The Fues–Simons model potential with j-dependent strengths

Premises and conventions

One electron moves outside a fixed spherical core of net charge Q > 0. Formulas are in Hartree atomic units, in which ħ, the electron mass, the elementary charge and 4πε₀ equal 1. The unit of energy is E_h = 27.211 eV and the unit of length is a₀ = 0.5292 Å. The zero of energy is an electron at rest infinitely far from the core. The electron is described by a two-component spinor, with the Hamiltonian

H = −½∇² + V,   V = −Q/r + Σ_lj B_lj P_lj/r².   (1)

The operator P_lj projects onto the spin-angular functions of orbital angular momentum l and total angular momentum j, and leaves the radial dependence untouched. A pair (l, j) is called a channel. For l = 0 there is one channel, j = 1/2, and for each l ≥ 1 there are two.

The strengths B_lj are real constants, in units of E_h a₀², independent of energy. The form (1) is taken to hold at every r > 0. The kinetic energy is nonrelativistic, so the model represents relativistic effects through the values of the B_lj.

At fixed l ≥ 1, the subscripts + and − stand for j = l + 1/2 and j = l − 1/2. Differences are taken as upper j minus lower j: ΔB = B₊ − B₋, and likewise for other quantities.

Problem 1. Separating the channels

Write the inverse-square term for a given l ≥ 1 as a spin-independent part plus a spin–orbit part. Then find the radial equation of one channel.

Solution. Squaring J = L + S gives the eigenvalues of L·S as [j(j + 1) − l(l + 1) − 3/4]/2. They are l/2 in the + channel and −(l + 1)/2 in the − channel.

Predict before reading on: what is the lowest degree of a polynomial in L·S that equals 1 in one channel and 0 in the other?

A straight line can be passed through two points, so first degree suffices. With P_l = P₊ + P₋,

P₊ = P_l (l + 1 + 2L·S)/(2l + 1),
P₋ = P_l (l − 2L·S)/(2l + 1).

Multiplying by the strengths and adding gives

B₊P₊ + B₋P₋ = P_l [B_av + 2ΔB L·S/(2l + 1)],   (2)

B_av = [(l + 1)B₊ + lB₋]/(2l + 1).

The average B_av weights the two channels by their numbers of states, 2l + 2 and 2l. The difference ΔB multiplies a spin–orbit operator whose radial factor is 1/r².

Now put ψ = [u(r)/r] Ω_ljm, where Ω_ljm is a normalised spin-angular function and m is the projection of j. The projector of this channel acts on ψ as 1 and all the others act as 0. The kinetic energy supplies the centrifugal term l(l + 1)/(2r²), so

−½u″ + [l(l + 1) + 2B_lj]u/(2r²) − Qu/r = Eu.   (3)

A bound state has a finite integral of u² over r. Since m does not occur in (3), each radial solution belongs to 2j + 1 states of the same energy.

Problem 2. An effective angular momentum

Bring (3) into the form of the radial Coulomb equation, and fix the behaviour of u at the origin.

Solution. The centrifugal term and the model term contain the same power of r. Define a number λ for each channel by

λ(λ + 1) = l(l + 1) + 2B_lj.   (4)

Equation (3) becomes

−½u″ + λ(λ + 1)u/(2r²) − Qu/r = Eu.   (5)

This is the radial Coulomb equation with l replaced by λ, which need not be an integer.

Predict before reading on: equation (4) is quadratic in λ. Which root joins on to the Coulomb problem as B_lj goes to zero, and for which strengths is it real?

Adding 1/4 to both sides of (4) gives (λ + 1/2)² = (l + 1/2)² + 2B_lj. The root that reduces to l at B_lj = 0 is

λ = −1/2 + √[(l + 1/2)² + 2B_lj].   (6)

We require the radicand to be positive:

B_lj > −(2l + 1)²/8, so that λ > −1/2.   (7)

For p channels this reads B_lj > −9/8.

To find the leading power of u near the origin, insert u ∝ r^p into (5). The Coulomb and energy terms go as r^(p−1) and r^p, so they do not contribute to the coefficient of r^(p−2). Setting this coefficient to zero gives p(p − 1) = λ(λ + 1), with the roots p = λ + 1 and p = −λ. The square of r^(−λ) is not integrable at the origin when λ ≥ 1/2, and normalisability then rejects that solution. For −1/2 < λ < 1/2 both solutions are square-integrable at the origin, and a boundary condition must be added. As part of the definition of the model we take, throughout the range (7),

u ∝ r^(λ+1) as r → 0.   (8)

Problem 3. The levels

Find the solutions of (5) with E < 0 that obey (8) and are normalisable.

Solution. Write E = −Q²/(2ν²), which defines the effective quantum number ν > 0, and introduce ρ = 2Qr/ν. Equation (5) becomes

d²u/dρ² = [λ(λ + 1)/ρ² − ν/ρ + 1/4]u.

At large ρ the bracket tends to 1/4, so the decaying solution contains the factor exp(−ρ/2). Take out this factor and the power required by (8):

u = ρ^(λ+1) exp(−ρ/2) w(ρ).

On substitution the terms λ(λ + 1)/ρ² and 1/4 cancel. With primes now denoting derivatives with respect to ρ, what remains is

ρw″ + (2λ + 2 − ρ)w′ + (ν − λ − 1)w = 0.

Insert w = Σ c_k ρ^k with c₀ = 1. The coefficient of ρ^k vanishes if

c_(k+1) = c_k (k + λ + 1 − ν)/[(k + 1)(k + 2λ + 2)].   (9)

By (7), the denominator is positive for every k ≥ 0.

Predict before reading on: for the series to break off, must ν be an integer, or is it some other combination that must be?

The series (9) is Kummer's function M(a, b, ρ) with a = λ + 1 − ν and b = 2λ + 2. Unless a is zero or a negative integer, this function has the large-ρ form Γ(b) exp(ρ) ρ^(a−b)/Γ(a). Then u grows as ρ^(−ν) exp(ρ/2) and cannot be normalised. A bound state therefore needs a = −n_r with n_r = 0, 1, 2, …, and the numerator of (9) then vanishes at k = n_r. The combination that must be an integer is ν − λ − 1:

ν = n_r + λ + 1,   E = −Q²/[2(n_r + λ + 1)²].   (10)

The polynomial w is proportional to the generalised Laguerre polynomial of degree n_r and parameter 2λ + 1. It has n_r positive zeros, so n_r counts the radial nodes.

For n_r = 0, w = 1. For n_r = 1, equation (9) gives w = 1 − ρ/(2λ + 2). Apart from normalisation, the first two radial functions are

u₀ = r^(λ+1) exp[−Qr/(λ + 1)],
u₁ = r^(λ+1) (1 − r/r_node) exp[−Qr/(λ + 2)].

Setting the derivative of u₀ to zero locates its peak, and the zero of w locates the node of u₁:

r_peak = (λ + 1)²/Q,   r_node = (λ + 1)(λ + 2)/Q.   (11)

Problem 4. The quantum defect and the inverse problem

Label the lowest level of a channel with the principal quantum number n₀, so that n = n₀ + n_r. Define the quantum defect δ by E = −Q²/[2(n − δ)²] with n − δ > 0. Find δ, and determine the strength from the binding energy I = −E of the lowest level.

Solution. The definition of δ says that ν = n − δ.

Predict before reading on: does δ rise, fall or stay the same from one level of a channel to the next?

By (6), λ contains neither the energy nor n_r. Both n and ν therefore rise by 1 from each level to the next, and their difference stays the same:

δ_lj = n − ν = n₀ − 1 − λ_lj.   (12)

The quantum defect is independent of n. With the hydrogenic labelling n₀ = l + 1 it equals l − λ. Another choice of n₀ shifts δ by an integer and leaves the energies unchanged.

For the inverse problem, set n_r = 0 in (10) and use (4):

ν₀ = Q/√(2I),   λ = ν₀ − 1,   B_lj = [λ(λ + 1) − l(l + 1)]/2.   (13)

The condition λ > −1/2 means ν₀ > 1/2, so this construction works for 0 < I < 2Q².

One binding energy thus fixes the whole channel. The next level has ν = ν₀ + 1, and its binding energy is

I_next = Q²/[2(ν₀ + 1)²] = I/[1 + √(2I)/Q]².   (14)

Problem 5. The fine-structure splitting

For l ≥ 1, a doublet is the pair of levels with the same n_r in the + and − channels. Find ΔE = E₊ − E₋ in closed form, determine its sign, and extract its dependence on ν.

Solution. The two effective quantum numbers differ by

ν₊ − ν₋ = λ₊ − λ₋ = Δλ,

which is the same for every doublet. With a common n₀ in the two channels, (12) gives Δλ = δ₋ − δ₊. Subtracting the two copies of (4) gives Δλ(λ₊ + λ₋ + 1) = 2ΔB, or

Δλ = 2ΔB/(λ₊ + λ₋ + 1).   (15)

The denominator is positive by (7), so Δλ has the sign of ΔB.

Predict before reading on: the energies go as 1/ν², and the two members of each doublet are a fixed distance apart in ν. With which power of ν does the splitting fall?

From (10),

ΔE = (Q²/2)(1/ν₋² − 1/ν₊²) = Q² Δλ (ν₊ + ν₋)/(2ν₊²ν₋²).

Introduce the mean ν_m = (ν₊ + ν₋)/2 and the ratio x = Δλ/(2ν_m). Both ν₊ and ν₋ are positive, so |x| < 1. Their product is ν_m²(1 − x²), which gives

ΔE = Q² Δλ/[ν_m³ (1 − x²)²].   (16)

The level with j = l − 1/2 lies lower when B₊ > B₋. Along a series ν_m rises in steps of 1 while Δλ stays fixed, so x tends to zero and the splitting approaches the inverse-cube law

ΔE_lead = Q² (λ₊ − λ₋)/ν_m³.   (17)

For ΔB ≠ 0, dividing (17) by (16) gives the fraction by which this leading form falls short:

1 − ΔE_lead/ΔE = 2x² − x⁴.   (18)

This fraction lies between 0 and 2x², and it decreases from each doublet to the next.

Problem 6. The spin–orbit term as a perturbation

Start from the spin-independent problem with strength B_av and treat the L·S term of (2) in first order. Find the splitting and its next correction.

Solution. The two eigenvalues of L·S differ by (2l + 1)/2. By (2), the first-order splitting is therefore ΔE₁ = ΔB⟨1/r²⟩, with the expectation value taken in the state of strength B_av. This value is finite, because (8) makes the integrand go as r^(2λ) at the origin and 2λ > −1.

Predict before reading on: which derivative of the energy (10) gives ⟨1/r²⟩ without an integration?

The derivative of the radial Hamiltonian with respect to its strength B is 1/r². By the Hellmann–Feynman theorem for a normalised nondegenerate radial state, ⟨1/r²⟩ = dE/dB. Write s = λ + 1/2. Equation (4) gives dλ/dB = 1/s and equation (10) gives dE/dλ = Q²/ν³, so

⟨1/r²⟩ = Q²/(ν³s),   ΔE₁ = Q² ΔB/(ν_av³ s_av).   (19)

Here ν_av and s_av are calculated from B_av through (6) and (10). By (15), Δλ tends to ΔB/s_av for small ΔB, so (19) and (17) agree to first order in ΔB.

For the next order, note that

B₊ − B_av = lΔB/(2l + 1),
B₋ − B_av = −(l + 1)ΔB/(2l + 1).

The square of the first displacement minus the square of the second is −ΔB²/(2l + 1). Differentiating Q²/(ν³s) once more gives

d²E/dB² = −(dE/dB)(3/ν + 1/s)/s.

Subtracting the Taylor series of the two energies about B_av then yields

ΔE = ΔE₁(1 + η) + O(ΔB³),
η = ΔB (3/ν_av + 1/s_av)/[2(2l + 1)s_av].   (20)

For small positive ΔB, first-order theory underestimates the splitting. Its relative error is linear in ΔB, whereas the relative error (18) of the inverse-cube law begins with the square of Δλ.

Problem 7. A model of the thallium 6p doublet

Model neutral thallium as one p electron outside a spherical core with Q = 1. Identify the nodeless level of each p channel with 6p, so that n₀ = 6. Take assumed binding energies I₋ = 6.0 eV for 6p₁/₂ and I₊ = 5.0 eV for 6p₃/₂. These are round model parameters, and every number that follows from them belongs to the model and is not a datum for the real atom. Find λ, B and δ in both channels, and the peak positions of the radial functions.

Solution. With zero strength the nodeless p level would have λ = 1 and ν = 2. Its binding energy would be Q²/8 in atomic units, or 3.40 eV.

Predict before reading on: are the two strengths positive or negative, and which is the lower?

Equation (19) shows that E rises with B. Both assumed levels are bound more strongly than the level with zero strength, so both strengths are negative. The more strongly bound j = 1/2 level has the lower one. Dividing the binding energies by E_h and applying (13) and (12) gives:

Channel j = 1/2: ν₀ = 1.506, λ₋ = 0.5059, B₋ = -0.6191, δ₋ = 4.494.
Channel j = 3/2: ν₀ = 1.650, λ₊ = 0.6496, B₊ = -0.4642, δ₊ = 4.350.

Both strengths exceed −9/8, as (7) requires. Both values of λ exceed 1/2, so here the boundary condition (8) follows from normalisability. The differences are ΔB = 0.1549 and Δλ = 0.1437, and the weighted average strength is B_av = -0.5159.

These levels could not be given the hydrogenic node count n − l − 1 = 4. With n_r = 4, equation (10) would require λ = ν − 5, which is below −1/2 for both binding energies.

By (11), the 6p radial functions peak at 2.27 a₀ for j = 1/2 and at 2.72 a₀ for j = 3/2. The difference in strength thus separates the two levels and also draws the j = 1/2 function closer to the core.

Problem 8. The 7p doublet of the model

Keep the strengths of Problem 7. Find the 7p levels, their nodes and their splitting. For both doublets, compare the closed result with the inverse-cube law and with perturbation theory.

Solution. The 7p levels have n_r = 1, so each ν is larger by 1 than for 6p, and the quantum defects are unchanged. Equations (14) and (11) give:

7p₁/₂: ν = 2.506, E = −2.167 eV, node at 3.77 a₀.
7p₃/₂: ν = 2.650, E = −1.938 eV, node at 4.37 a₀.

Predict before reading on: the 6p splitting is 1 eV by assumption. Is the 7p splitting smaller by the factor (6/7)³ = 0.630, or does it fall further?

It falls further, because the quantity cubed in (17) is the mean effective quantum number. This rises from 1.578 to 2.578, which is a larger proportional step than from 6 to 7. The inverse-cube law gives the ratio (1.578/2.578)³ = 0.2293, and the closed form (16) gives 0.2287.

For the comparison with perturbation theory, the averaged channel has s_av = 1.104, with ν_av = 1.604 for 6p and 2.604 for 7p. The splittings are:

Closed form (16): 6p, 1.0000 eV; 7p, 0.2287 eV.
Inverse-cube law (17): 6p, 0.9959 eV; 7p, 0.2283 eV.
First order (19): 6p, 0.9258 eV; 7p, 0.2163 eV.
Through second order (20): 6p, 0.9859 eV; 7p, 0.2267 eV.

The ratio x is 0.0455 for 6p and 0.0279 for 7p. By (18), the inverse-cube law falls short by 0.41 % and 0.16 %. First-order theory falls short by more, 7.4 % and 5.4 %, and the correction η removes more than half of that shortfall in each doublet.

The inverse-cube law stays closest to the closed form (16) across the plot, which shows the fraction by which each approximation falls short of the 6p splitting as ΔB varies at fixed B_av = -0.5159 and Q = 1. On the logarithmic axes the first-order curve has slope 1 at small ΔB, while the other two have slope 2, because their relative errors begin with ΔB². The vertical line marks the thallium model, ΔB = 0.1549.

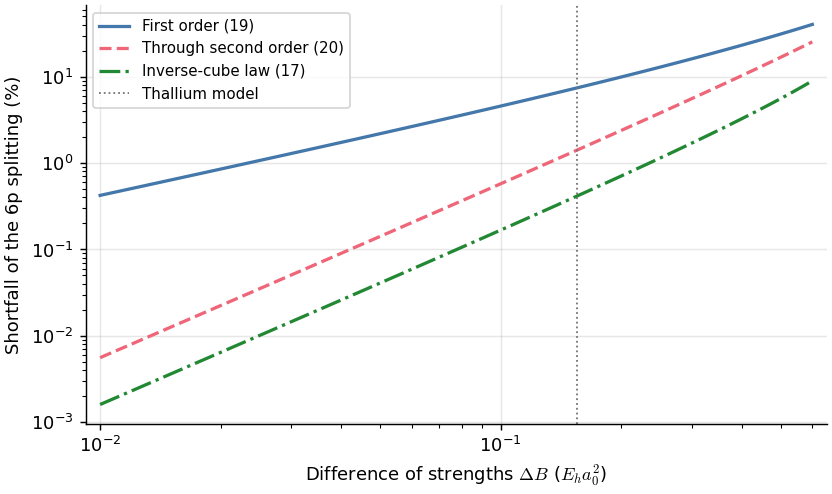

The two assumed 6p binding energies therefore fix both doublets of the thallium model. The 7p₁/₂ level lies 0.229 eV below 7p₃/₂, and both splittings follow from the single difference Δλ = 0.1437 through ΔE = Q² Δλ/[ν_m³(1 − x²)²].